Dear colleague,

In an independent-electron model of iron that assumes equal outer amplitudes of the Dirac and Schrödinger functions, the Dirac density of a valence s electron at the nuclear radius exceeds the Schrödinger density at the origin by a factor S, and the same factor multiplies the valence s part of the ⁵⁷Fe isomer shift. I derive both statements in seven problems, each followed by its solution.

I use SI units and treat the electrons as independent particles of mass m in a central potential energy V(r) around a fixed nucleus of charge Ze. With the fine-structure constant α and the Bohr radius a₀ = ħ/(mcα), define

ζ = Zα < 1,   γ = √(1 − ζ²),   y = 2Zr/a₀.

A point nucleus then gives V = −ζħc/r. The value of y at the nuclear radius R is Y = 2ZR/a₀, and I assume Y ≪ 1.

The states considered have j = 1/2, with κ = −1 for s₁/₂ and κ = +1 for p₁/₂. Their large and small radial components are P(r)/r and Q(r)/r, and ε is the energy less mc². The radial Dirac equations read

dP/dr + κP/r = (ε − V + 2mc²)Q/(ħc),
dQ/dr − κQ/r = −(ε − V)P/(ħc).   (1)

A bound state is normalised by ∫(P² + Q²)dr = 1. For j = 1/2 the number density is spherical and equals ρ = (P² + Q²)/(4πr²). By the Schrödinger limit I mean ζ → 0 at fixed Z and a₀, and by the contact density ρ₀ I mean the s density at r = 0 in that limit.

Problem 1. The wave function near a point nucleus

Consider a valence electron in the region where the nucleus is unscreened and |ε| ≪ |V|. Put ε = 0 there and solve (1). Find the Schrödinger limit of the s solution and its contact density.

Solution. Multiply (1) by r and write D = r d/dr = y d/dy. Since 2mcr/ħ = y/ζ, the equations become

(D + κ)P = (y/ζ + ζ)Q,
(D − κ)Q = −ζP.   (2)

Apply D + κ to the second equation and insert the first. With κ² = 1 this gives

(D² + y − γ²)Q = 0.

In the variable x = 2√y we have D = (x/2)d/dx, so that

x² d²Q/dx² + x dQ/dx + (x² − 4γ²)Q = 0.

This is Bessel's equation of order 2γ. Its solutions behave near the origin as r^γ or as r^(−γ). I require a finite expectation value of V, which excludes the second kind because the integral of r^(−2γ−1) diverges at zero. Let J(x) be the Bessel function of the first kind of order 2γ and C a real amplitude. The second of equations (2) supplies P from Q, and the solution is

P = C[(x/2) dJ/dx − κJ],   Q = −CζJ.   (3)

In the Schrödinger limit Q vanishes and J becomes J₂. For κ = −1 the recurrence (x/2)dJ₂/dx + J₂ = (x/2)J₁ then gives

P₀ = C√y J₁(2√y).

This function satisfies d²P₀/dy² + P₀/y = 0, the radial Schrödinger equation at zero energy, and it starts as P₀ ≈ Cy. Because 4πr² = πa₀²y²/Z², its contact density is

ρ₀ = C²Z²/(πa₀²).   (4)

Problem 2. The enhancement factor

Compare the Dirac and Schrödinger solutions at large x, fix their relative amplitude there, and find the ratio of the Dirac s density at r = R to ρ₀.

Solution. For x ≫ 1 the Bessel function approaches √(2/(πx)) cos(x − πγ − π/4). The derivative term dominates P in (3), and

P ≈ −C √(x/(2π)) sin(x − πγ − π/4).

The envelope of Q is smaller than that of P by the factor 2ζ/x. The envelope of P does not contain γ: far from the nucleus, relativity advances the phase by π(1 − γ) and leaves the amplitude unchanged at given C.

I now make the premise that defines a valence electron for our purpose. The region of Problem 1 extends to x ≫ 1, the norm is accumulated still farther out, and the normalised Dirac and Schrödinger functions have the same envelope where they leave that region. They then have the same C. Problem 3 proves this equality for highly excited hydrogenic states.

For y ≪ 1 the first term of the Bessel series gives J ≈ y^γ/Γ(2γ + 1), and hence DJ ≈ γJ. For κ = +1 the leading term of P carries the factor γ − 1, of order ζ², while the next term carries a factor of order y. Thus, for y ≪ 1 if κ = −1 and for y ≪ ζ² if κ = +1, equation (3) becomes

P ≈ C(γ − κ) y^γ/Γ(2γ + 1),
Q ≈ −Cζ y^γ/Γ(2γ + 1).   (5)

Using (γ − κ)² + ζ² = 2(1 − κγ) and equation (4), we obtain

ρ(r) = ρ₀ · 2(1 − κγ) y^(2γ−2)/Γ(2γ + 1)².   (6)

This holds for y ≪ 1 if κ = −1. If κ = +1 it holds for y ≪ ζ, where the term dropped from P is small compared with Q.

Since γ < 1, this density diverges at a point nucleus, so the comparison has to be made at a stated radius. For κ = −1 and r = R it gives ρ(R) = Sρ₀, with

S = [2(1 + γ)/Γ(2γ + 1)²] (2ZR/a₀)^(2γ−2).   (7)

At γ = 1 the bracket is 4/4 and the exponent is zero, so S = 1. Neither C nor ε appears in (7), and one factor therefore serves for all s states that meet the premises.

To see what sets its size, insert γ ≈ 1 − ζ²/2 in ln S. The logarithmic derivative of Γ at 3 is 3/2 − γₑ, where γₑ is Euler's constant. The factor 1 + γ contributes −ζ²/4, the gamma function contributes (3 − 2γₑ)ζ², and the power contributes −ζ² ln Y. To first order in ζ²,

ln S = ζ²[ln(1/Y) + 11/4 − 2γₑ].   (8)

The relativistic parameter ζ² is thus multiplied by the logarithm of the ratio of the orbital length a₀/(2Z) to the nuclear radius.

Problem 3. Normalised hydrogenic states

Find the density near the origin for the bound j = 1/2 states of principal quantum number n in the pure Coulomb potential, keeping ε. Show that the s enhancement tends to (7) as n → ∞.

Solution. Put k = n − 1, with k ≥ 0 for s₁/₂ and k ≥ 1 for p₁/₂, and define

N = √(k² + 2kγ + 1),   w = (k + γ)/N,   t = y/N.

Sommerfeld's formula for the energy is ε + mc² = wmc². With Kummer's confluent hypergeometric function M, write M₀ = M(−k, 2γ + 1, t) and M₁ = M(1 − k, 2γ + 1, t). The normalised Dirac–Coulomb solutions of (1) are

P = A √(1 + w) t^γ exp(−t/2) [(N − κ)M₀ − kM₁],
Q = −A √(1 − w) t^γ exp(−t/2) [(N − κ)M₀ + kM₁],

A² = (2Z/(Na₀)) Γ(k + 2γ + 1)/[4N(N − κ) k! Γ(2γ + 1)²].

At the origin M₀ = M₁ = 1, so as t → 0 we have P² + Q² ≈ A² t^(2γ) G, where

G = (1 + w)(N − κ − k)² + (1 − w)(N − κ + k)²
  = 2[(N − κ)² + k² − 2wk(N − κ)].

The definition of N implies (N − κ)(N + κ) = k(k + 2γ). Use this to take the factor (N − κ)/(k + 2γ) out of the square bracket. What remains is

(N − κ)(k + 2γ) + k(N + κ) − 2w(N² − 1),

which reduces to 2(w − κγ) because wN = k + γ. Hence G = 4(N − κ)(w − κγ)/(k + 2γ), and the density near the origin is

ρ(r) = (2Z³/(πa₀³)) (w − κγ) Γ(k + 2γ) y^(2γ−2)/[k! N^(2γ+2) Γ(2γ + 1)²].   (9)

In the Schrödinger limit γ = w = 1 and N = n, and for κ = −1 equation (9) gives ρ₀ = Z³/(πa₀³n³). Dividing the s density at R by this value, we find

ρ(R)/ρ₀ = S Tₙ,
Tₙ = [(w + γ)/(1 + γ)] n³ Γ(n − 1 + 2γ)/[Γ(n) N^(2γ+2)].   (10)

As n → ∞, w → 1 and N/n → 1, while Γ(n − 1 + 2γ)/Γ(n) behaves as n^(2γ−1). The powers of n cancel and Tₙ → 1. The normalised states therefore reproduce (7), which proves the equality of amplitudes in this limit. At finite n the factor Tₙ is the correction to S for a hydrogenic ion.

Problem 4. The p₁/₂ density at the nucleus

Find the ratio χₙ of the p₁/₂ and s₁/₂ densities near the origin for the same n ≥ 2, and expand it to leading order in ζ². Which component carries the p₁/₂ density?

Solution. The two states share k, N and w, so in (9) they differ by the factor w − κγ and nothing else. The power of y cancels, and the ratio is independent of the radius as long as y ≪ ζ:

χₙ = (w − γ)/(w + γ).   (11)

The definitions give N² − (k + γ)² = ζ², that is, 1 − w² = ζ²/N². To first order in ζ² we thus have w ≈ 1 − ζ²/(2n²). The numerator of (11) becomes (ζ²/2)(1 − 1/n²) and the denominator may be replaced by 2, so

χₙ ≈ (Zα)² (n² − 1)/(4n²).   (12)

For n → ∞ equation (11) gives (1 − γ)/(1 + γ), which is also the ratio that follows from (6) for two states of equal C.

With κ = +1 and y ≪ ζ², equation (5) gives Q²/P² = ζ²/(1 − γ)² = (1 + γ)/(1 − γ), which exceeds 1 and grows as 4/ζ² for small ζ. The p₁/₂ density in this range is therefore carried mainly by the small component. By (12), its ratio to the s density at r → 0 vanishes in the Schrödinger limit.

Problem 5. The density inside an extended nucleus

Replace the point charge by a uniformly charged sphere of radius R. Find the s density inside it in terms of Sρ₀, in the limit Y → 0 and through order ζ² in the ratio ρ/(Sρ₀).

Solution. Put u = r/R and V = −ζħcφ(u)/R, with φ = (3 − u²)/2 inside the sphere and φ = 1/u outside. On this length scale the mass term in (1) has the coefficient 2mcR/ħ = Y/ζ, which drops out as Y → 0. For κ = −1 and ε = 0 the equations are

d(P/u)/du = ζφQ/u,   d(uQ)/du = −ζφuP.

Choose the scale so that P/u → 1 at the centre. Inserting P ≈ u in the second equation, and the resulting Q in the first, gives

Q = −ζ(u²/2 − u⁴/10),
P = u[1 − ζ²(3u²/8 − u⁴/10 + u⁶/120)].

On this scale the interior density is

(P² + Q²)/u² = 1 − ζ²(u²/2 − u⁴/10 + u⁶/150).   (13)

Outside the sphere both powers are allowed, with coefficients b₊ and b₋:

P = b₊u^γ + b₋u^(−γ),
ζQ = (γ − 1)b₊u^γ − (γ + 1)b₋u^(−γ).

The second term falls relative to the first as (R/r)^(2γ), so at y ≈ 1 its relative size is of order Y^(2γ). As Y → 0 it leaves the amplitude far from the nucleus unchanged, and the b₊ term is the point-nucleus solution (5).

Both P and Q are continuous at u = 1, where the interior solution has P = 1 − 17ζ²/60 and Q = −2ζ/5. Eliminating b₋ and expanding in ζ², we get

b₊ = [(1 + γ)P(1) + ζQ(1)]/(2γ) ≈ 1 − 7ζ²/30.

The density of the b₊ term at u = 1 is 2b₊²/(1 + γ) ≈ 1 − 13ζ²/60, and by Problem 2 this is Sρ₀ on our scale. Dividing (13) by it gives

ρ(u) = Sρ₀[1 + ζ²(13/60 − u²/2 + u⁴/10 − u⁶/150)].   (14)

The divergence has disappeared, and the whole dependence on R, including the logarithm in (8), is contained in S. This is the reason for evaluating the point-nucleus density at r = R.

Problem 6. From density to Doppler velocity

Let the nucleus have radius R in its ground state and R + δR in its excited state, with |δR| ≪ R and transition energy E₀. Find the isomer shift, defined as the Doppler velocity v that compensates the difference in electrostatic energy between absorber and source. Count v as positive when the source approaches the absorber.

Solution. I take the potential of the other electrons to be independent of R. Then ∂V/∂R vanishes outside the nucleus, and inside it equals (3ζħc/(2R²))(1 − u²). For a normalised eigenstate the Hellmann–Feynman theorem gives

dε/dR = 4πR³ ∫₀¹ ρ (∂V/∂R) u² du = (4π/5) ζħcR ⟨ρ⟩,

⟨ρ⟩ = (15/2) ∫₀¹ ρ(u) u²(1 − u²) du.

The weight in this average integrates to 1, and the averages of u², u⁴ and u⁶ are 3/7, 5/21 and 5/33. Equation (14) therefore yields

⟨ρ⟩ = KSρ₀,   K = 1 + λζ²,
λ = 13/60 − (1/2)(3/7) + (1/10)(5/21) − (1/150)(5/33) = 0.0252.

Exciting the nucleus raises each electron level by δR dε/dR. The transition energy thus acquires the term (4π/5)ζħcR δR ⟨ρ⟩, with ⟨ρ⟩ now summed over the electrons. To first order in v/c, motion of the source adds E₀v/c to the photon energy. Writing Δ for absorber minus source, resonance requires

v = η Δ⟨ρ⟩,   η = (4π/5) ζħc² R δR/E₀.

If source and absorber differ in their valence s density and in no other contribution to ⟨ρ⟩, the common factor KS comes out of the sum over states:

v = ηKS Δρ₀.   (15)

You can therefore compute the change Δρ₀ of the valence contact density with the Schrödinger equation and apply the relativistic factor afterwards.

Problem 7. ⁵⁷Fe in bcc iron

Take Z = 26 and a model nucleus with three assumed round parameters: the length r₀ = 1.2 fm in R = r₀∛57, the relative change of radius δR/R = −0.001, and the transition energy E₀ = 14 keV.

For the metal, take the potential to be spherical near each nucleus and apply the premises of Problems 1 and 2 to the s part of every valence state. Assume a total valence contact density ρ₀ = 4 a₀⁻³ at zero pressure, assume that it varies inversely with the volume per atom, and hold all other contributions to ⟨ρ⟩ fixed. For the elastic response use the compiled constants of bcc iron at 300 K, C₁₁ = 232.2 GPa and C₁₂ = 135.6 GPa (Sha 2006).

(a) Evaluate S and K. (b) Evaluate Tₙ and χₙ for the hydrogenic ion of the same Z. (c) Find the isomer shift of an iron absorber under a hydrostatic pressure p = 2 GPa against a source in uncompressed iron, both at 300 K, to first order in p.

Solution. (a) The nuclear charge gives ζ = 0.1897 and γ = 0.98184. The model radius is R = 4.62 fm, so Y = 0.00454. In (7) the bracket equals 1.059 and the power of Y equals 1.217. Their product is

S = 1.288.

The valence s density at the nuclear radius is thus 29 percent above the Schrödinger contact value. The first-order formula (8) gives S = 1.286. Because S varies as R^(2γ−2), multiplying the assumed radius by 1.1 multiplies S by 0.9965.

The average over the nuclear volume gives K − 1 = 9.1 × 10⁻⁴. This is smaller than Y, whose first power we have already dropped, so I put K = 1 from here on.

The plot below shows S from (7) and from the first-order formula (8) as functions of Z, with the radius held at R = 4.62 fm and iron marked at S = 1.29 by a point. The factor starts at the Schrödinger value 1 and rises ever more steeply with the nuclear charge. Formula (8) follows the full result closely at iron and falls increasingly below it at larger Z.

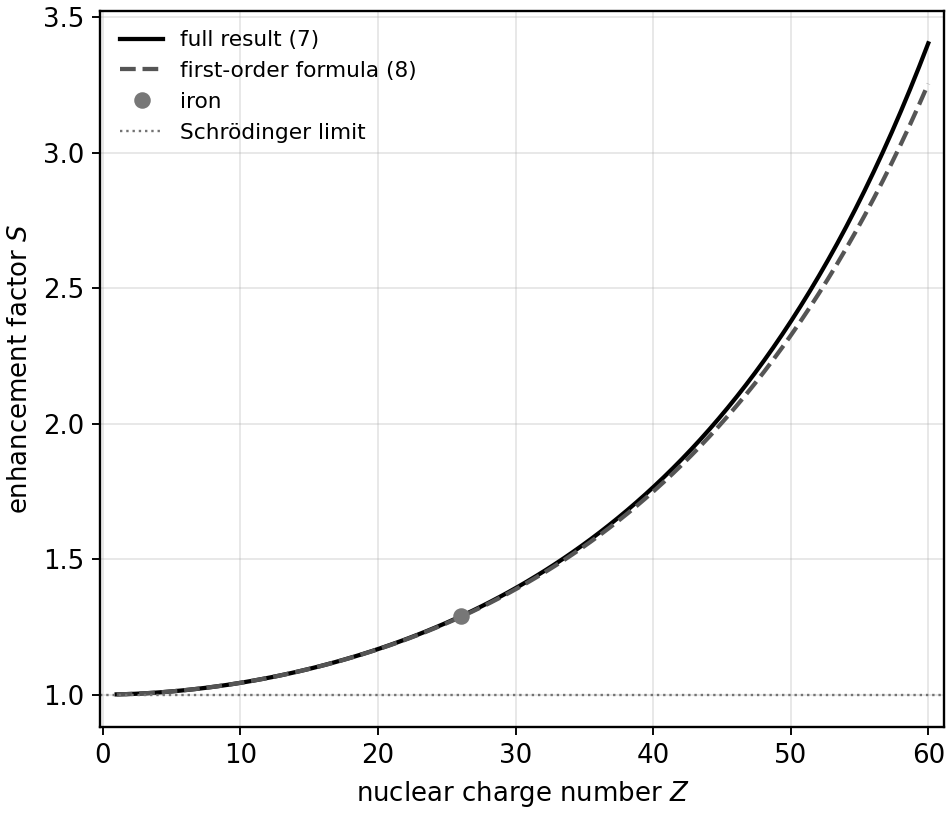

(b) Equations (10), (11) and (12) give the following values.

n = 1: T₁ = 0.976; there is no p₁/₂ state.
n = 2: T₂ = 1.008; χ₂ = 0.00688, or 0.00675 to leading order.
n = 3: T₃ = 1.010; χ₃ = 0.00816, or 0.00800 to leading order.
n = 4: T₄ = 1.009; χ₄ = 0.00860, or 0.00844 to leading order.

In the limit n → ∞ the ratio is (1 − γ)/(1 + γ) = 0.00917. At this Z, a valence p₁/₂ electron therefore supplies less than one hundredth of the density at the nucleus of an s electron with the same amplitude C.

(c) Under hydrostatic pressure a cubic crystal has three equal normal strains, each −p/(C₁₁ + 2C₁₂) by Hooke's law. The relative change of volume is their sum, −p/B, with the bulk modulus

B = (C₁₁ + 2C₁₂)/3 = 168 GPa.

At your pressure the volume per atom shrinks by 1.19 percent, and the assumed scaling of the contact density gives

Δρ₀ = ρ₀p/B = 0.0477 a₀⁻³.

The Dirac density changes by SΔρ₀ = 0.0614 a₀⁻³. The nuclear parameters give η/a₀³ = −0.290 mm/s, and (15) becomes

v = ηSρ₀p/B = −0.0178 mm/s.

This shift belongs to the model, since it rests on the assumed R, δR, E₀ and ρ₀ and on the assumed volume dependence. It is negative because compression raises the density while the assumed δR is negative, so your source has to recede from the absorber to restore resonance.

With S replaced by 1, the same parameters would give −0.0138 mm/s. Conversely, if you fitted the shift of −0.0178 mm/s with the Schrödinger density change and no relativistic factor, you would obtain δR/R = −0.00129 in place of −0.001, too large in magnitude by the factor S = 1.29.

With best regards